\section*{Two-step capacitance and spill-over density: limits and scaling}

The capacitance of an insulated gate on an AlN/GaN heterojunction rises in two steps. At the first, at gate voltage $V_1$, electrons enter the GaN channel. At the second, at $V_2$, they also enter the AlN at the insulator/barrier interface. The channel density at the second onset, $n_{\max}$, and the separation $V_2-V_1$ follow from Gauss's law and two band-filling relations.

\section*{Model and conventions}

The $z$ axis points from the gate into the GaN. Capacitances are per area, $q>0$ is the elementary charge, and $\varepsilon_d,\varepsilon_b,\varepsilon_G$ are the permittivities of insulator, barrier and GaN. With thicknesses $t_d$ and $t_b$,
\begin{equation}
C_d=\varepsilon_d/t_d,\qquad C_b=\varepsilon_b/t_b .
\end{equation}
The premises are:
\begin{itemize}
\item The AlN/GaN junction carries the polarisation charge $\sigma_\pi>0$. The insulator/barrier interface carries a fixed net charge $\sigma_i$. The field deep in the GaN is zero.
\item The channel electrons, of charge $-Q_1=-qn$, lie in a plane at a fixed depth $z_c$ below the junction. Their one parabolic subband starts at the local band edge.
\item The spill-over electrons, of charge $-Q_2=-qn_s$, lie at the insulator/barrier interface. Their one parabolic subband starts at the AlN band edge there.
\item The AlN holds no electrons at the heterojunction. At zero temperature its band edge there must therefore lie above the Fermi level.
\item Both electron layers follow the measuring signal. No holes form during the sweep. Temperature is zero until the section on thermal rounding.
\end{itemize}
Let $E_{F0}$ be the Fermi energy above the GaN band edge at the heterojunction. A spin-degenerate subband of mass $m$ has the density of states $m/\pi\hbar^2$. The field between the junction and the electron plane is $Q_1/\varepsilon_G$, so the band edge rises by $qQ_1z_c/\varepsilon_G$ on the way to the plane. Together,
\begin{equation}
\frac{E_{F0}}{q}=\frac{Q_1}{C_c},\qquad
\frac1{C_c}=\frac1{C_q}+\frac{z_c}{\varepsilon_G},\qquad
C_q=\frac{q^2m}{\pi\hbar^2}. \label{channel}
\end{equation}
The spill-over layer, with mass $m_s$, has $C_s=q^2m_s/\pi\hbar^2$.

\section*{Derivation}

Gauss's law gives the displacements in barrier and insulator:
\begin{equation}
D_b=Q_1-\sigma_\pi,\qquad D_d=Q_1+Q_2-\sigma_\pi-\sigma_i .
\end{equation}
The conduction-band edge has slope $qD/\varepsilon$. Let $\Delta E_c$ be the step from GaN up to AlN, and $E_t$ the AlN band edge at the insulator interface, measured from the Fermi level. Going from the junction back to that interface,
\begin{equation}
\frac{E_t}{q}=\frac{\Delta E_c-E_{F0}}{q}+\frac{\sigma_\pi-Q_1}{C_b}. \label{top}
\end{equation}
Spill-over begins at $E_t=0$, which gives
\begin{equation}
q n_{\max}=\sigma_\pi+\frac{C_b}{q}\left(\Delta E_c-E_{F0}\right). \label{nmax}
\end{equation}
Here $E_{F0}$ is the value at the onset and itself contains $n_{\max}$. Inserting \eqref{channel} and solving,
\begin{equation}
q n_{\max}=\frac{\sigma_\pi+C_b\Delta E_c/q}{1+C_b/C_c}. \label{closed}
\end{equation}
The AlN band edge at the heterojunction lies above the Fermi level for $E_{F0}<\Delta E_c$, that is, for $Q_1<C_c\Delta E_c/q$. With \eqref{closed} for $Q_1$, this requires
\begin{equation}
\Delta E_c>\frac{q\sigma_\pi}{C_c}. \label{range}
\end{equation}

Let $\phi_M$ be the band edge of the insulator above the metal Fermi level at the gate, and $\delta$ the step from the barrier band edge up to that of the insulator. The gate voltage is then
\begin{equation}
V=\frac{\phi_M-\delta}{q}+\frac{Q_1+Q_2-\sigma_\pi-\sigma_i}{C_d}-\frac{E_t}{q}. \label{gate}
\end{equation}
Before spill-over $Q_2=0$, and \eqref{top} makes $-E_t/q$ grow by $dQ_1(1/C_b+1/C_c)$. The first plateau is therefore
\begin{equation}
\frac1{C_I}=\frac1{C_d}+\frac1{C_{bc}},\qquad \frac1{C_{bc}}=\frac1{C_b}+\frac1{C_c}. \label{CI}
\end{equation}
Integrating from $Q_1=0$ to $qn_{\max}$ gives the separation in three equal forms:
\begin{align}
V_2-V_1&=qn_{\max}\left(\frac1{C_b}+\frac1{C_d}\right)+\frac{E_{F0}}q
=\frac{qn_{\max}}{C_I}\nonumber\\
&=\frac{\Delta E_c}{q}+\frac{\sigma_\pi}{C_b}+\frac{qn_{\max}}{C_d}. \label{sep}
\end{align}
The fixed charge $\sigma_i$ shifts both onsets equally and drops out. The second form says that the area under the first plateau is $qn_{\max}$.

After spill-over $E_t/q=-Q_2/C_s$. Equation \eqref{top} gives $dQ_1/dQ_2=C_{bc}/C_s$, and \eqref{gate} gives
\begin{equation}
\frac1{C_{II}}=\frac1{C_d}+\frac1{C_s+C_{bc}}. \label{CII}
\end{equation}
The channel thus continues to take the fraction $C_{bc}/(C_s+C_{bc})$ of the added charge. Its density saturates at $n_{\max}$ in the limit $C_s\to\infty$, where also $C_{II}\to C_d$. In the limit $C_c\to\infty$ the first plateau becomes $C_dC_b/(C_d+C_b)$.

\section*{Dimensional analysis}

Equation \eqref{closed} connects $qn_{\max}$, $\sigma_\pi$, $\Delta E_c/q$, $C_b$ and $C_c$. Their units are built from two independent ones, charge per area and voltage, so three dimensionless groups remain:
\begin{equation}
\nu=\frac{qn_{\max}}{\sigma_\pi},\qquad \beta=\frac{C_b}{C_c},\qquad
\rho=\frac{C_c\Delta E_c}{q\sigma_\pi},\qquad \nu=\frac{1+\beta\rho}{1+\beta}. \label{scal}
\end{equation}
So $\nu$ is a weighted mean of 1 and $\rho$, with weights 1 and $\beta$. Condition \eqref{range} reads $\rho>1$. The spill-over density lies between $\sigma_\pi/q$ and $C_c\Delta E_c/q^2$, whatever the barrier thickness. The insulator does not enter $n_{\max}$. It adds one group, $C_d/C_{bc}$, to the separation:
\begin{equation}
\frac{C_d(V_2-V_1)}{\sigma_\pi}=\nu\left(1+\frac{C_d}{C_{bc}}\right).
\end{equation}

\section*{Numbers for the stack}

The stack is 10 nm of Al$_2$O$_3$ on 4 nm of AlN on GaN. The relative permittivity along the $c$ axis is 9.21 for AlN (compiled value, Feneberg 2013) and 10.4 for GaN (compiled value, Ioffe Institute). These bulk values are applied to the layers. The other parameters are assumed: relative permittivity 9 for the insulator film, $\sigma_\pi/q=$ 6 × 10¹³ cm$^{-2}$, $\Delta E_c=$ 1.9 eV, $m=$ 0.2 $m_e$, $m_s=$ 0.3 $m_e$ and $z_c=$ 1 nm. The results below are those of this model stack.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Unit\\ \hline
$C_d$ & 0.00797 & F m$^{-2}$\\
$C_b$ & 0.0204 & F m$^{-2}$\\
$C_c$ & 0.0546 & F m$^{-2}$\\
$C_s$ & 0.201 & F m$^{-2}$\\
$C_I$ & 0.00518 & F m$^{-2}$\\
$C_{II}$ & 0.00768 & F m$^{-2}$\\
$n_{\max}$ & 6.13 × 10¹³ & cm$^{-2}$\\
$E_{F0}$ at the second onset & 1.80 & eV\\
$V_2-V_1$ & 18.9 & V
\end{tabular}
\end{center}

The groups are $\beta=$ 0.374 and $\rho=$ 1.08. Setting $E_{F0}=0$ in \eqref{nmax} would give 8.42 × 10¹³ cm$^{-2}$ instead of the tabulated $n_{\max}$. The Fermi energy therefore has to be kept in this stack.

\section*{Barrier thickness}

Since $\beta=t_b^*/t_b$ with $t_b^*=\varepsilon_b/C_c$, the crossover lies at $t_b=t_b^*$, here 1.49 nm. There $\nu$ is halfway between its two limits. Expanding \eqref{scal} on either side,
\begin{align}
t_b\gg t_b^*:&\quad \nu=1+(\rho-1)\frac{t_b^*}{t_b}+O\!\left((t_b^*/t_b)^2\right),\\
t_b\ll t_b^*:&\quad \nu=\rho+(1-\rho)\frac{t_b}{t_b^*}+O\!\left((t_b/t_b^*)^2\right).
\end{align}
A thick barrier spills over when the channel has neutralised the polarisation charge. A thin one spills over when the Fermi energy has reached $\Delta E_c$. The given barrier is on the thick side.

The separation behaves differently. By the last form of \eqref{sep} it grows as $\sigma_\pi t_b/\varepsilon_b$ for a thick barrier. For $t_b\to0$ it tends to $\Delta E_c/q+C_c\Delta E_c/(qC_d)$. A scan at fixed insulator thickness shows both trends.

\begin{center}
\begin{tabular}{llll}
$t_b$ (nm) & $n_{\max}$ (cm$^{-2}$) & $C_I$ (F m$^{-2}$) & $V_2-V_1$ (V)\\ \hline
1 & 6.28 × 10¹³ & 0.00641 & 15.7\\
2 & 6.20 × 10¹³ & 0.00594 & 16.7\\
4 & 6.13 × 10¹³ & 0.00518 & 18.9\\
8 & 6.07 × 10¹³ & 0.00413 & 23.5
\end{tabular}
\end{center}

\section*{Band offset and polarisation charge}

At fixed capacitances and within the range \eqref{range}, \eqref{closed} is linear in both $\Delta E_c$ and $\sigma_\pi$. Two different comparisons matter.

\textbf{Which term supplies the density?} The two terms of the numerator are equal at $\Delta E_c=q\sigma_\pi/C_b$, here 4.72 eV. This crossover satisfies \eqref{range} for $C_b<C_c$, as in the stack. For a much larger offset,
\begin{equation}
qn_{\max}=\frac{C_{bc}\Delta E_c}{q}\left(1+\frac{q\sigma_\pi}{C_b\Delta E_c}\right)\to\frac{C_{bc}\Delta E_c}{q}.
\end{equation}
The second term in the bracket is the correction. At the lower end of the range, $\Delta E_c\to q\sigma_\pi/C_c$, the density tends to $qn_{\max}=\sigma_\pi$. The model stack lies on the small-offset side, where polarisation supplies the larger term. At fixed offset the same crossover reads $\sigma_\pi=C_b\Delta E_c/q$, or 2.42 × 10¹³ cm$^{-2}$.

\textbf{Which way does the barrier field point at the onset?} Since $\rho>1$ gives $\nu>1$, $D_b=Q_1-\sigma_\pi$ is positive there, and the field points towards the GaN. It vanishes as $\Delta E_c$ falls to the bound $q\sigma_\pi/C_c$ of \eqref{range}. This bound is independent of barrier thickness and equals 1.76 eV here. The assumed offset is above it, so $qn_{\max}$ exceeds $\sigma_\pi$, by 2.1\%. Thinning the barrier raises $n_{\max}$.

For an offset below the bound, $E_{F0}$ reaches $\Delta E_c$ at $Q_1=C_c\Delta E_c/q<\sigma_\pi$, where \eqref{top} still gives $E_t>0$. Electrons then enter the AlN first at the heterojunction. The channel density at that onset, $C_c\Delta E_c/q^2$, does not depend on $t_b$ and goes to zero with $\Delta E_c$.

$\Delta E_c$ is varied in the plot of the channel density at which electrons first enter the AlN, for barriers of 1 nm, 4 nm and 8 nm, with $\sigma_\pi/q=$ 6 × 10¹³ cm$^{-2}$ and $C_c=$ 0.0546 F m$^{-2}$ held fixed. Up to the bound at 1.76 eV the three curves coincide on the line $C_c\Delta E_c/q^2$. Above it they separate and rise less steeply, the thickest barrier giving the smallest slope.

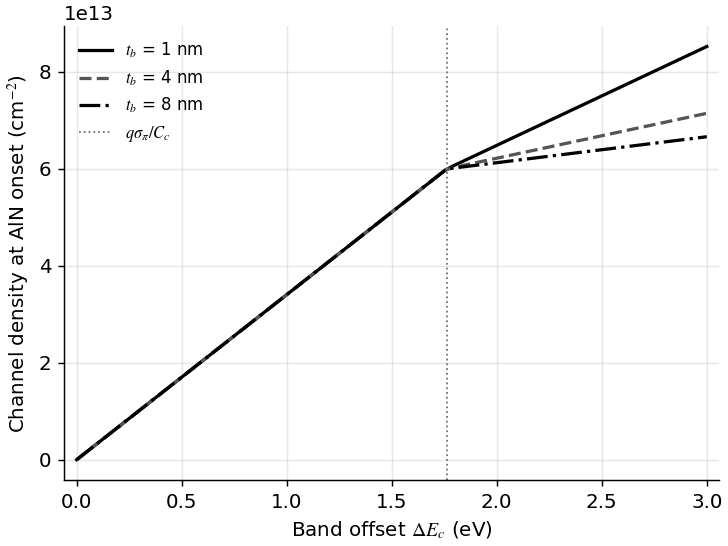

\section*{Channel capacitance}

A stiff channel, $C_c\gg C_b$, has the limits
\begin{align}
qn_{\max}&=\left(\sigma_\pi+\frac{C_b\Delta E_c}{q}\right)\left(1-\frac{C_b}{C_c}+\dots\right),\\
C_I&=C_0\left(1-\frac{C_0}{C_c}+\dots\right),\qquad C_0=\frac{C_dC_b}{C_d+C_b}.
\end{align}
The density is corrected by $C_b/C_c$ and the plateau by the smaller ratio $C_0/C_c$. For the stack $C_0=$ 0.00573 F m$^{-2}$, and $C_0/C_c=$ 0.105. In the opposite limit, $C_c\ll C_b$ within the range \eqref{range},
\begin{equation}
qn_{\max}=C_c\left(\frac{\Delta E_c}{q}+\frac{\sigma_\pi}{C_b}\right)\left(1-\frac{C_c}{C_b}+\dots\right).
\end{equation}

Inside $C_c$, depth and band filling compete. They contribute equally at
\begin{equation}
z_c=z_q=\frac{\varepsilon_G}{C_q}=\frac{\pi\hbar^2\varepsilon_G}{q^2m},
\end{equation}
which is 0.688 nm here. For $z_c\ll z_q$, $C_c=C_q(1-z_c/z_q+\dots)$. For $z_c\gg z_q$, $C_c=(\varepsilon_G/z_c)(1-z_q/z_c+\dots)$. With the assumed depth the electrostatic part is the larger one.

\section*{Insulator thickness}

The voltage in \eqref{sep} divides into $qn_{\max}/C_{bc}$ below the insulator and $qn_{\max}/C_d$ across it. The shares are equal at $t_d^*=\varepsilon_d/C_{bc}$, here 5.37 nm. Hence
\begin{equation}
V_2-V_1=\frac{qn_{\max}}{C_{bc}}\left(1+\frac{t_d}{t_d^*}\right).
\end{equation}
For $t_d\ll t_d^*$ the separation tends to $\Delta E_c/q+\sigma_\pi/C_b$. For $t_d\gg t_d^*$ it grows in proportion to $t_d$, with relative correction $t_d^*/t_d$. The given insulator is on the thick side.

The plateaus merge as the insulator thickens. From \eqref{CI}, $C_d-C_I=C_d^2/(C_d+C_{bc})$, which falls as $t_d^{-2}$ for $t_d\gg t_d^*$. For a thin insulator $C_I\to C_{bc}$, and $C_{II}\to C_s+C_{bc}$ rather than $C_d$. The second plateau leaves the $C_d$ regime at $t_d=\varepsilon_d/(C_s+C_{bc})$, here 0.370 nm.

The insulator field changes between the onsets by
\begin{equation}
\Delta F_d=\frac{qn_{\max}}{\varepsilon_d},
\end{equation}
independent of $t_d$. For the stack this is 1.23 V/nm. Two fields that differ by $\Delta F_d$ cannot both be smaller in magnitude than $\Delta F_d/2$. An insulator that breaks down below 0.616 V/nm therefore cannot pass through both onsets, however thick it is.

\section*{Height of the second step}

Equation \eqref{CII} gives
\begin{equation}
C_d-C_{II}=\frac{C_d^2}{C_d+C_s+C_{bc}}.
\end{equation}
For $C_s\to0$ the second step vanishes, $C_{II}\to C_I$. For large $C_s$, $C_{II}=C_d(1-C_d/C_s+\dots)$. The plateau is halfway between $C_I$ and $C_d$ at $C_s=C_d+C_{bc}$. In the model stack $C_s$ is larger than this, and $C_{II}/C_d=$ 0.964.

\section*{Interface traps}

Let $N_t$ electrons per area be captured at the insulator/barrier interface between the onsets, without following the measuring signal. They lower $\sigma_i$ by $qN_t$. Equation \eqref{nmax} is unchanged, while \eqref{gate} gives
\begin{equation}
V_2-V_1=\frac{qn_{\max}}{C_I}+\frac{qN_t}{C_d}.
\end{equation}
Trapping doubles the separation at $N_t^*=n_{\max}C_d/C_I$, here 9.42 × 10¹³ cm$^{-2}$. For $N_t\ll N_t^*$ the relative stretch is $N_t/N_t^*$; for $N_t\gg N_t^*$ the separation measures $N_t$. The area under the plateau, divided by $q$, then exceeds $n_{\max}$ by $N_tC_I/C_d$.

\section*{Thermal rounding}

At temperature $T$ the channel subband holds $n=N_T\ln(1+e^{\eta})$. Here $\eta$ is the Fermi energy above the subband bottom in units of $k_BT$, and $N_T=C_qk_BT/q^2$. Differentiation replaces $1/C_q$ by $1/[C_q(1-e^{-n/N_T})]$, so
\begin{equation}
\frac1C=\frac1{C_I}+\frac1{C_q}\,\frac1{e^{n/N_T}-1}.
\end{equation}
For $n\gg N_T$ the correction is exponentially small, and $V(n)$ differs from its zero-temperature line by $(k_BT/q)\ln(1-e^{-n/N_T})$. The extrapolated $V_1$ is therefore unchanged. For $n\to0$, $C\to q^2n/k_BT$. Half the plateau is reached at
\begin{equation}
n_{1/2}=N_T\ln\left(1+\frac{C_I}{C_q}\right)\approx\frac{C_Ik_BT}{q^2}\quad(C_I\ll C_q).
\end{equation}
At 300 K, $N_T=$ 2.16 × 10¹² cm$^{-2}$ and $n_{1/2}=$ 8.21 × 10¹⁰ cm$^{-2}$.

At the second step the channel term keeps its degenerate value for $n_{\max}\gg N_T$. The spill-over layer contributes $C_s(1-e^{-n_s/N_s})$ with $N_s=C_sk_BT/q^2$. The capacitance is midway between $C_I$ and $C_d$ at
\begin{equation}
n_{s,1/2}=-N_s\ln\left(1-\frac{C_d+C_{bc}}{C_s}\right),
\end{equation}
provided $C_s>C_d+C_{bc}$. For $C_s\gg C_d+C_{bc}$ this tends to $(C_d+C_{bc})k_BT/q^2$. The stack gives 3.91 × 10¹¹ cm$^{-2}$.

\section*{Where the no-hole premise matters}

Combining \eqref{top} and \eqref{closed}, $E_t=q(qn_{\max}-Q_1)/C_{bc}$ before spill-over. At $V_1$ this is $\Delta E_c+q\sigma_\pi/C_b$. The AlN valence edge at the insulator interface lies above the Fermi level there if $E_t$ exceeds the gap $E_g$, that is, for
\begin{equation}
t_b>t_h=\frac{\varepsilon_b(E_g-\Delta E_c)}{q\sigma_\pi}.
\end{equation}
With $E_g=$ 6.015 eV (compiled value, Feneberg 2010), $t_h=$ 3.49 nm, which the given barrier exceeds. Near $V_1$ the curve thus describes a sweep in which the valence band exchanges no charge. The valence edge is back below the Fermi level once
\begin{equation}
n>n_{\max}-\frac{C_{bc}E_g}{q^2},
\end{equation}
here 5.56 × 10¹² cm$^{-2}$. The second onset lies beyond this density, so $n_{\max}$ does not depend on the suppression of holes near the first onset.